# Detrapping from shallow positron traps: Mg acceptor ions in GaN

A Mg acceptor that has taken up an electron carries the charge $-e$ and attracts a positron. The bound state is shallow, so lattice vibrations can free the positron again. This guide derives two linked results: the ratio of the escape rate to the capture rate, and the fraction of positrons that annihilate at vacancies. Each is derived twice. At every **Predict** line, stop and write down an answer before reading on.

## The model and its conventions

A positron is in one of three states:

- **free**, in a parabolic band with effective mass $m^*$ and energy $E_p=p^2/2m^*$;
- **shallow**, bound to a Mg ion at energy $-E_b$, with $E_b>0$;
- **vacancy**, held there until it annihilates.

The rates, all per positron and per unit time, are:

- $\lambda_b$, annihilation in the free state, and also in the shallow state, whose lifetime is taken equal to the bulk lifetime $\tau_b=1/\lambda_b$;
- $\lambda_v$, annihilation at a vacancy;
- $K_{st}$, capture of a free positron by any of the Mg ions;
- $\delta$, escape from a Mg ion to the free state;
- $K_v$, capture of a free positron by vacancies.

The Mg ions are point traps with number density $\rho$, each with one bound orbital. Free positrons have the thermal energy distribution at the lattice temperature $T$, and every positron starts free. Positrons are so few that each one finds the traps empty. The Boltzmann constant is $k$.

The two results to be derived are

$$\frac{\delta}{K_{st}}=\frac1\rho\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}e^{-E_b/kT},\qquad
\eta_v=\frac{K_v}{K_v+\lambda_b+\dfrac{\lambda_bK_{st}}{\lambda_b+\delta}} .$$

**Predict.** The Mg density is doubled at fixed temperature. Does $\delta$ change?

Independent ions give $K_{st}=C\rho$, where $C$ is the capture coefficient of one ion. The factor $\rho$ then cancels in the first result, and $\delta$ stays the same. Escape concerns the one ion that holds the positron.

## Route 1: equilibrium populations and rate equations

### Step 1. The ratio of the rates

Imagine annihilation and vacancy capture switched off. One positron in a crystal of volume $V$ then comes to equilibrium between the free states and the $\rho V$ Mg ions.

**Predict.** The bound state has the lower energy. What can nevertheless favour the free state?

The number of states can. The statistical weight of the free states is

$$Z_f=V\int\frac{d^3p}{(2\pi\hbar)^3}\,e^{-p^2/2m^*kT}.$$

The integral is a product of three Gaussian integrals, each equal to $\sqrt{2\pi m^*kT}$. Hence

$$Z_f=V\,\frac{(2\pi m^*kT)^{3/2}}{(2\pi\hbar)^3}=V\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

The bound states have the weight

$$Z_{st}=\rho V\,e^{E_b/kT}.$$

The two spin directions multiply both weights by 2 and cancel in their ratio.

In equilibrium, detailed balance makes the flow into the traps equal to the flow out of them. With occupation probabilities $P_f$ and $P_{st}$ this reads $K_{st}P_f=\delta P_{st}$. Therefore

$$\frac{\delta}{K_{st}}=\frac{P_f}{P_{st}}=\frac{Z_f}{Z_{st}}=\frac1\rho\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}e^{-E_b/kT}.$$

Now switch annihilation and vacancy capture on again. By the premises, free positrons keep their thermal distribution, so $K_{st}$ and $\delta$ keep their values.

### Step 2. The vacancy fraction

Let $n_b$, $n_{st}$ and $n_v$ be the probabilities that the positron is alive and free, shallow or at a vacancy. They obey

$$\dot n_b=-(\lambda_b+K_{st}+K_v)n_b+\delta n_{st},$$
$$\dot n_{st}=K_{st}n_b-(\lambda_b+\delta)n_{st},$$
$$\dot n_v=K_vn_b-\lambda_vn_v,$$

with $n_b(0)=1$ and the other two zero at the start.

**Predict.** Is the full time dependence needed to find the fraction that annihilates at vacancies?

It is not. That fraction is $\eta_v=\lambda_v\int_0^\infty n_v\,dt$, so time integrals suffice. Write $N_i=\int_0^\infty n_i\,dt$. Every state annihilates at a positive rate, so all three probabilities vanish at long times. Integrating the three equations gives

$$-1=-(\lambda_b+K_{st}+K_v)N_b+\delta N_{st},$$
$$0=K_{st}N_b-(\lambda_b+\delta)N_{st},$$
$$0=K_vN_b-\lambda_vN_v.$$

The second line yields $N_{st}=K_{st}N_b/(\lambda_b+\delta)$. Put this into the first line and use

$$K_{st}-\frac{\delta K_{st}}{\lambda_b+\delta}=\frac{\lambda_bK_{st}}{\lambda_b+\delta}.$$

The result is

$$\frac1{N_b}=K_v+\lambda_b+\frac{\lambda_bK_{st}}{\lambda_b+\delta}.$$

The third line gives $\eta_v=\lambda_vN_v=K_vN_b$, which is the stated fraction. The rate $\lambda_v$ has dropped out, because a positron at a vacancy has no other exit.

### Step 3. The direction of the temperature effect

Differentiating at fixed $K_{st}$ and $K_v$ gives

$$\frac{\partial\eta_v}{\partial\delta}=\frac{K_v\,\lambda_bK_{st}}{(\lambda_b+\delta)^2}\,N_b^2>0.$$

For constant $K_{st}$, the ratio formula gives

$$\frac{d\delta}{dT}=\frac{\delta}{T}\left(\frac32+\frac{E_b}{kT}\right)>0.$$

So $\eta_v$ rises with temperature when $K_{st}$, $K_v$, $\lambda_b$, $\rho$, $m^*$ and $E_b$ are constant.

## Route 2: microscopic transitions and counted visits

### Step 1. The ratio of the rates

This route starts from individual quantum transitions and does not use equilibrium between free and bound positrons. Let $H'$ couple the positron to the lattice. The lattice has states $i$, $f$ with energies $\varepsilon_i$, $\varepsilon_f$ and thermal probabilities $P_i$, $P_f$. By Fermi's golden rule, a positron in the momentum state $p$ is captured by one given ion at the rate

$$w_p=\frac{2\pi}{\hbar}\sum_{i,f}P_i\,|\langle b,f|H'|p,i\rangle|^2\,\delta_D(E_p+E_b+\varepsilon_i-\varepsilon_f),$$

where $b$ is the bound orbital and $\delta_D$ is the Dirac function.

**Predict.** What changes in this expression for the reverse process, escape from $b$ into $p$?

Since $H'$ is Hermitian, the squared matrix element is unchanged. Energy conservation is unchanged too. The lattice now starts in $f$, so $P_i$ is replaced by $P_f$. The Dirac function enforces $\varepsilon_f-\varepsilon_i=E_p+E_b$, and thermal probabilities then satisfy

$$P_f=P_i\,e^{-(E_p+E_b)/kT}.$$

The escape rate into $p$ is therefore

$$w'_p=w_p\,e^{-(E_p+E_b)/kT}.$$

Summing over all final momenta gives

$$\delta=e^{-E_b/kT}\sum_pw_p\,e^{-E_p/kT}.$$

For capture, average over the thermal distribution of free positrons and multiply by the number of ions:

$$K_{st}=\rho V\,\frac{\sum_pw_p\,e^{-E_p/kT}}{S},\qquad S=\sum_pe^{-E_p/kT}.$$

**Predict.** Must $w_p$ be known to form the ratio?

No: the same weighted sum stands in both rates. It cancels, leaving

$$\frac{\delta}{K_{st}}=\frac{S}{\rho V}\,e^{-E_b/kT}.$$

To evaluate $S$, use the density of states per volume for one spin direction. The coupling is taken to conserve spin. Then

$$g(E)=\frac1{4\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt E .$$

With $\int_0^\infty\sqrt E\,e^{-E/kT}dE=\tfrac12\sqrt\pi\,(kT)^{3/2}$,

$$\frac SV=\int_0^\infty g(E)\,e^{-E/kT}dE=\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2},$$

and the ratio of Route 1 is recovered.

### Step 2. The vacancy fraction

Follow one positron from event to event. For constant rates, the probability of a given exit is its rate divided by the sum of the exit rates. From the free state, with $\Lambda=\lambda_b+K_{st}+K_v$,

$$p_v=\frac{K_v}{\Lambda},\qquad p_{st}=\frac{K_{st}}{\Lambda}.$$

From a Mg ion, the positron returns to the free state with probability

$$r=\frac{\delta}{\lambda_b+\delta}.$$

**Predict.** What is the probability of reaching a vacancy after exactly $n$ completed visits to Mg ions?

Each visit contributes a factor $p_{st}r$, and the last step contributes $p_v$. The answer is $p_v(p_{st}r)^n$. Since $p_{st}r<1$, the sum over $n$ converges:

$$\eta_v=p_v\sum_{n=0}^\infty(p_{st}r)^n=\frac{p_v}{1-p_{st}r}=\frac{K_v}{\Lambda-K_{st}\,\delta/(\lambda_b+\delta)} .$$

Inserting $\Lambda$ gives

$$\eta_v=\frac{K_v}{K_v+\lambda_b+\lambda_bK_{st}/(\lambda_b+\delta)},$$

as before.

### Step 3. The direction of the temperature effect

With constant capture rates, $p_v$ and $p_{st}$ are constant. The ratio formula makes $\delta$ grow with $T$, through both its power and its exponential. The return probability $r$ grows with $\delta$, the denominator $1-p_{st}r$ shrinks, and $\eta_v$ rises. A warmer crystal gives a shallow-trapped positron more chances to find a vacancy.

## What each route assumes

Both routes use the model stated at the start: a parabolic band, one orbital per ion, empty traps, thermal free positrons, equal bulk and shallow lifetimes, and no escape from vacancies.

| | Route 1 | Route 2 |
|---|---|---|
| Ratio of rates | Detailed balance between free and bound populations in equilibrium | Golden-rule transitions, a thermal lattice, a Hermitian coupling that conserves spin |
| Vacancy fraction | Linear rate equations with constant coefficients | Independent steps with constant exit rates |
| Not needed | Any form of the coupling | Equilibrium between free and bound positrons |

Route 2 also yields the mean number of captures by Mg ions per positron, $p_{st}/(1-p_{st}r)$. Route 1 gives the same number as $K_{st}N_b$.

## A worked model of GaN with Mg ions

Take the static dielectric constant of GaN along $c$, $\varepsilon_r=$ 10.4 (300 K, compiled value, Ioffe Institute), and use it for all directions and temperatures of the model. The other parameters are assumed:

- effective mass $m^*/m_e=$ 1;
- density of ionised Mg $\rho=$ 10¹⁸ cm$^{-3}$;
- capture coefficient $C=$ 10⁻⁷ cm$^3$/s;
- vacancy capture rate $K_v=$ 10¹⁰ s$^{-1}$;
- bulk lifetime $\tau_b=$ 160 ps.

All are held constant in temperature. The ground level of a hydrogenic positron state around a charge $-e$ then supplies the binding energy:

$$E_b=\frac{m^*e^4}{2(4\pi\varepsilon_0\varepsilon_r)^2\hbar^2},$$

which is 126 meV. The rates are $K_{st}=C\rho=$ 1.00 × 10¹¹ s$^{-1}$ and $\lambda_b=$ 6.25 × 10⁹ s$^{-1}$.

**Predict.** Between which two values must $\eta_v$ lie?

For $\delta\to0$ it tends to $K_v/(K_v+\lambda_b+K_{st})=$ 0.0860. For $\delta\to\infty$ it tends to $K_v/(K_v+\lambda_b)=$ 0.615, as if the Mg ions were absent. The formulas give the values between:

| $T$ (K) | $\delta/K_{st}$ | $\delta$ (s$^{-1}$) | $\eta_v$ |
|---|---|---|---|
| 100 | 1.10 × 10⁻⁶ | 1.10 × 10⁵ | 0.0860 |
| 200 | 0.00462 | 4.62 × 10⁸ | 0.0914 |
| 300 | 0.0967 | 9.67 × 10⁹ | 0.180 |
| 400 | 0.502 | 5.02 × 10¹⁰ | 0.366 |
| 600 | 3.12 | 3.12 × 10¹¹ | 0.549 |

At 300 K a positron is captured by Mg ions 1.80 times on average.

**Predict.** At which escape rate has the shallow term $\lambda_bK_{st}/(\lambda_b+\delta)$ fallen to half its cold value $K_{st}$?

At $\delta=\lambda_b$. Solving $C(m^*kT/2\pi\hbar^2)^{3/2}e^{-E_b/kT}=\lambda_b$ places this at 281 K in the model.

The vacancy fraction $\eta_v$ rises from a cold plateau towards the limit without Mg ions, and a higher Mg density lowers it at every temperature shown. The curves give $\eta_v$ against $T$ for $\rho=$ 1 × 10¹⁷, 1 × 10¹⁸ and 1 × 10¹⁹ cm$^{-3}$, with $m^*$, $\varepsilon_r$, $C$, $K_v$ and $\tau_b$ fixed at the values of the worked model. The vertical line marks $\delta=\lambda_b$, which falls at the same temperature for all three densities because $\delta$ does not depend on $\rho$.

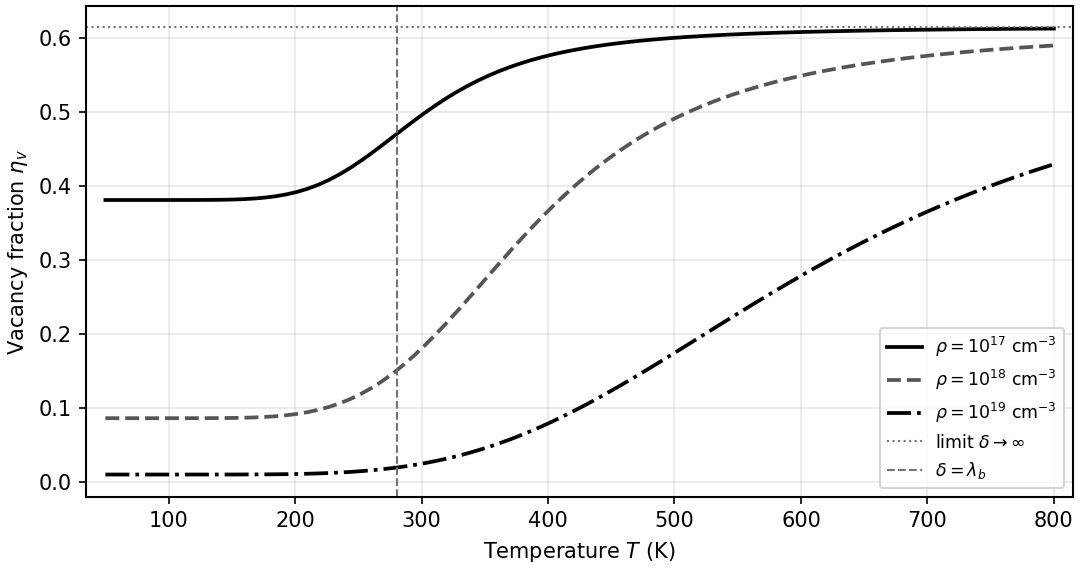

### Two premises put to the test

**One orbital per ion.** The hydrogenic model also has four orbitals with $n=2$, at energy $-E_b/4$. If they share thermal equilibrium with the ground orbital, $Z_{st}$ is multiplied by

$$1+4e^{-3E_b/4kT}.$$

The added term is 0.104 at 300 K and 0.645 at 600 K. When $K_{st}$ and $\delta$ refer to the combined bound population, $\delta/K_{st}$ is divided by this factor. The table belongs to the one-orbital model.

**Constant capture rates.** Suppose instead that $K_v=A\,T^{-1/2}$ with constant $A$.

**Predict.** Does $\eta_v$ still rise once escape is so fast that the shallow term vanishes?

In that limit $\eta_v=A/(A+\lambda_b\sqrt T)$, and

$$\frac{d\eta_v}{dT}=-\frac{A\lambda_b}{2\sqrt T\,(A+\lambda_b\sqrt T)^2}<0 .$$

The fraction now falls. Detrapping raises $\eta_v$, while a weakening vacancy capture lowers it. The rise at all temperatures derived above therefore rests on the premise of constant capture rates.